## Inferring the conductivity tensor of a tilted platelet pad

A thermal interface pad is filled with boron nitride platelets, which a magnetic field has aligned before curing. The cured pad is modelled as a homogeneous medium whose conductivity is $k_a$ in the platelet plane and $k_c<k_a$ along the platelet normal. Let $z$ be the pad normal. The platelet planes contain the $y$ axis and a direction tilted by $q$ from $z$ towards $x$, with $0\le q\le 90^\circ$. The task is to find $k_a$, $k_c$ and $q$ from heat-flow readings on specimens cut from one cured block.

### Specimens and readings

Each reading is a heat flux times a distance, divided by the temperature difference over that distance. Temperatures are those of the pad material itself, inside any contact layer.

- **Slab $z$:** wide in $x$, with isothermal faces normal to $z$. The flux is metered in a central region.
- **Slab $x$:** wide in $z$, with isothermal faces normal to $x$. The flux is metered in the same way.
- **Column $z$:** tall in $z$ and narrow in $x$, with insulated sides. The temperature difference is taken between two points on one line parallel to $z$, away from the ends.
- **Column $x$:** tall in $x$ and narrow in $z$, with insulated sides, read in the same way along $x$.

Surfaces normal to $y$ are insulated. The following values are made for this exercise and rounded as data are.

| Specimen | Symbol | Reading, W/(m K) |
|---|---:|---:|
| Slab $z$ | $A$ | 10.1 |
| Slab $x$ | $B$ | 4.35 |
| Column $z$ | $C$ | 6.52 |
| Column $x$ | $C'$ | 2.85 |

Each reading has an independent relative standard uncertainty $s=$ 2%, rounding included. The heat-flow scale shared by all four has a further relative standard uncertainty $g=$ 3%. The first three readings serve for the inference, and $C'$ is kept for a test of the model.

### Two limits of through-plane conduction

Fourier's law reads $\mathbf J=-\mathsf K\nabla T$. Rotating the principal axes by $q$ gives

$$
\begin{aligned}
K_{zz}&=k_a\cos^2q+k_c\sin^2q,\\
K_{xx}&=k_a\sin^2q+k_c\cos^2q,\\
K_{xz}&=(k_a-k_c)\sin q\cos q .
\end{aligned}
$$

The $y$ axis is a principal axis, so a temperature field independent of $y$ drives no flux along $y$. The problem is therefore two-dimensional.

In the interior of slab $z$, the isothermal faces impose $\partial_xT=0$. The flux along $z$ is $J_z=-K_{zz}\,\partial_zT$, and hence

$$
A=K_{zz}=k_a\cos^2q+k_c\sin^2q .
$$

A lateral flux $J_x=-K_{xz}\,\partial_zT$ accompanies it. The isotherms are parallel to the faces, while the heat flows obliquely.

In the interior of column $z$, the insulated sides impose $J_x=0$ instead. This requires $\partial_xT=-(K_{xz}/K_{xx})\,\partial_zT$, so the isotherms are oblique and the heat flows along $z$. Substitution in $J_z$ gives

$$
C=K_{zz}-\frac{K_{xz}^2}{K_{xx}}
=\frac{k_ak_c}{k_a\sin^2q+k_c\cos^2q},
$$

where $K_{zz}K_{xx}-K_{xz}^2=k_ak_c$, because a rotation preserves the determinant. The two readings differ by $A-C=K_{xz}^2/K_{xx}$, so $C\le A$. Equality holds when a principal axis lies along $z$.

The tilt $q$ is varied over its full range in the figure, which shows $A$ and $C$ with $k_a=$ 12.11 W/(m K) and $k_c=$ 2.34 W/(m K) held fixed, the values inferred below. The two curves meet at both ends of the range. In between, $C$ lies below $A$, and it falls much faster at small tilts.

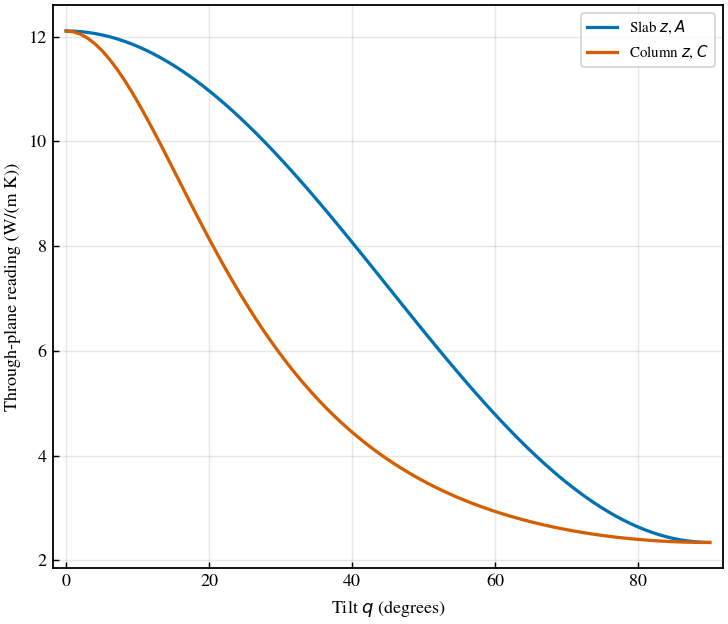

Slab $x$ gives $B=K_{xx}$ by the first argument with $x$ and $z$ exchanged.

### How far the edges reach

The interior solutions need a length scale. In slab $z$, of thickness $h$, let $\Theta$ be the difference between the true temperature and the interior solution. It vanishes on both faces and obeys

$$
K_{xx}\,\partial_x^2\Theta+2K_{xz}\,\partial_x\partial_z\Theta+K_{zz}\,\partial_z^2\Theta=0 .
$$

With $x'=x-(K_{xz}/K_{zz})z$ the mixed derivative drops out. The solutions that decay away from a side at small $x$ are then

$$
\Theta_n=e^{-nx'/\ell}\sin\frac{n\pi z}{h},\qquad
\ell=\frac{h\sqrt{k_ak_c}}{\pi K_{zz}},\qquad n=1,2,\dots
$$

The sines form a complete set on a line of constant $x'$, so the slowest decay is that of $n=1$. Slab $x$ has the same form of $\ell$ with $K_{xx}$ in place of $K_{zz}$.

For column $z$, of width $w$, define a stream function by $J_x=\partial_z\psi$ and $J_z=-\partial_x\psi$. The condition that $\mathsf K^{-1}\mathbf J$ be free of curl gives $\psi$ the same differential equation as $\Theta$. Insulated sides make $\psi$ constant on each side, so its end correction vanishes there. The decay length along the column is therefore $w\sqrt{k_ak_c}/(\pi K_{xx})$. For column $x$, $K_{zz}$ replaces $K_{xx}$.

### Inversion

The determinant and the trace of $\mathsf K$ follow directly from the readings:

$$
k_ak_c=BC,\qquad k_a+k_c=A+B .
$$

The principal conductivities are thus the two roots of $k^2-(A+B)k+BC=0$:

$$
k_{a,c}=\frac{A+B\pm D}{2},\qquad D=\sqrt{(A+B)^2-4BC}=k_a-k_c .
$$

Since $K_{zz}-K_{xx}=D\cos2q$, the tilt is

$$
q=\tfrac12\arccos\frac{A-B}{D}.
$$

Writing $D^2=(A-B)^2+4B(A-C)$ shows that any readings with $B>0$ and $0<C<A$ yield real, positive conductivities. Two consequences follow.

1. The readings $A$ and $C$ alone do not fix the parameters. Every positive $B$ completes them to an admissible set, so the third specimen is needed.
2. The readings contain $K_{xz}$ through its square, $K_{xz}^2=B(A-C)$. They cannot distinguish a tilt towards $+x$ from one towards $-x$. The stated range of $q$ is a convention that selects one of the two.

The data give $D=$ 9.76 W/(m K), and from it

$$
\begin{aligned}
k_a&=12.11\ \mathrm{W/(m\,K)},\\
k_c&=2.34\ \mathrm{W/(m\,K)},\\
q&=27.0^\circ .
\end{aligned}
$$

The inferred values now allow a check of the edge distances. Both slabs are 1 mm thick, both columns are 2 mm wide, and each metered region begins 10 mm from the nearest side or end. Because $A>B$ and the columns are wider than the slabs are thick, column $z$ has the longest decay length, 0.779 mm. Over the stated distance its slowest edge mode falls by a factor of 2.7 × 10⁻⁶. The edge terms are accordingly dropped.

### Propagation of independent errors

Differentiating the quadratic equation gives

$$
(2k-A-B)\,dk=k\,dA+(k-C)\,dB-B\,dC .
$$

The bracket on the left equals $D$ for $k_a$ and $-D$ for $k_c$. Therefore

$$
\begin{aligned}
dk_a&=\frac{k_a\,dA+(k_a-C)\,dB-B\,dC}{D},\\
dk_c&=\frac{-k_c\,dA+(C-k_c)\,dB+B\,dC}{D}.
\end{aligned}
$$

For the angle, differentiate $\cos2q=(A-B)/D$ and set $X=\sqrt{B(A-C)}=\tfrac12D\sin2q$. Collecting terms gives

$$
dq=\frac{-B(A+B-2C)\,dA+(A+B)(A-C)\,dB-B(A-B)\,dC}{2D^2X},
$$

with $dq$ in radians. The table lists the first-order shift caused by raising one reading by its independent standard uncertainty.

| Shift in | from $A$ | from $B$ | from $C$ |
|---|---:|---:|---:|
| $k_a$, W/(m K) | 0.250 | 0.050 | -0.058 |
| $k_c$, W/(m K) | -0.048 | 0.037 | 0.058 |
| $q$, degrees | -0.094 | 0.343 | -0.248 |

Independent contributions add in squares. Their root sums are 0.26 W/(m K) for $k_a$, 0.084 W/(m K) for $k_c$ and 0.43° for $q$. The largest contribution to the uncertainty of $k_a$ comes from slab $z$, and the largest to that of $q$ comes from slab $x$.

### The shared heat-flow scale

If every reading is multiplied by $1+\epsilon$, then $D$, $k_a$ and $k_c$ are multiplied by the same factor, while $(A-B)/D$ is unchanged. A scale error thus passes in full to the conductivities and leaves the tilt untouched. With the scale error independent of the others,

$$
u^2(k_a)=u_{\rm ind}^2(k_a)+g^2k_a^2,\qquad
u^2(k_c)=u_{\rm ind}^2(k_c)+g^2k_c^2,\qquad
u(q)=u_{\rm ind}(q).
$$

The result, with standard uncertainties, is

$$
\begin{aligned}
k_a&=(12.11\pm0.45)\ \mathrm{W/(m\,K)},\\
k_c&=(2.34\pm0.11)\ \mathrm{W/(m\,K)},\\
q&=(27.0\pm0.4)^\circ .
\end{aligned}
$$

### The smallest tilt that can be resolved

The factor $X$ in the denominator of $dq$ vanishes with the tilt. To leading order in $q$,

$$
A-C=\frac{(k_a-k_c)^2}{k_c}\,q^2,\qquad
dq=\frac{k_c\,(dA-dC)}{2(k_a-k_c)^2q}.
$$

In this limit $A$ and $C$ both tend to $k_a$, so $dA-dC$ has the independent standard uncertainty $\sqrt2\,s\,k_a$. The uncertainty of the tilt equals the tilt itself at

$$
q_0=\left[\frac{s\,k_ak_c}{\sqrt2\,(k_a-k_c)^2}\right]^{1/2}.
$$

For a pad with the inferred conductivities and the same $s$, this leading-order estimate is $q_0=$ 3.7°. The inferred tilt is larger than $q_0$. Since $q_0\propto\sqrt s$, halving the resolvable tilt requires readings four times as precise.

### A test without fitted parameters

Column $x$ measures $C'=k_ak_c/K_{zz}$. Combined with $k_ak_c=BC$, this gives a relation among the readings alone:

$$
AC'=BC .
$$

The first three readings predict $C'=$ 2.81 W/(m K), against the reading of 2.85 W/(m K). The logarithmic residual $\delta=\ln[AC'/(BC)]$ is 0.015. Four independent relative errors enter it with coefficients $\pm1$, so its standard uncertainty is $2s=$ 0.040, and the shared scale cancels. The residual is smaller than its standard uncertainty, so the four readings are consistent with one homogeneous conductivity tensor.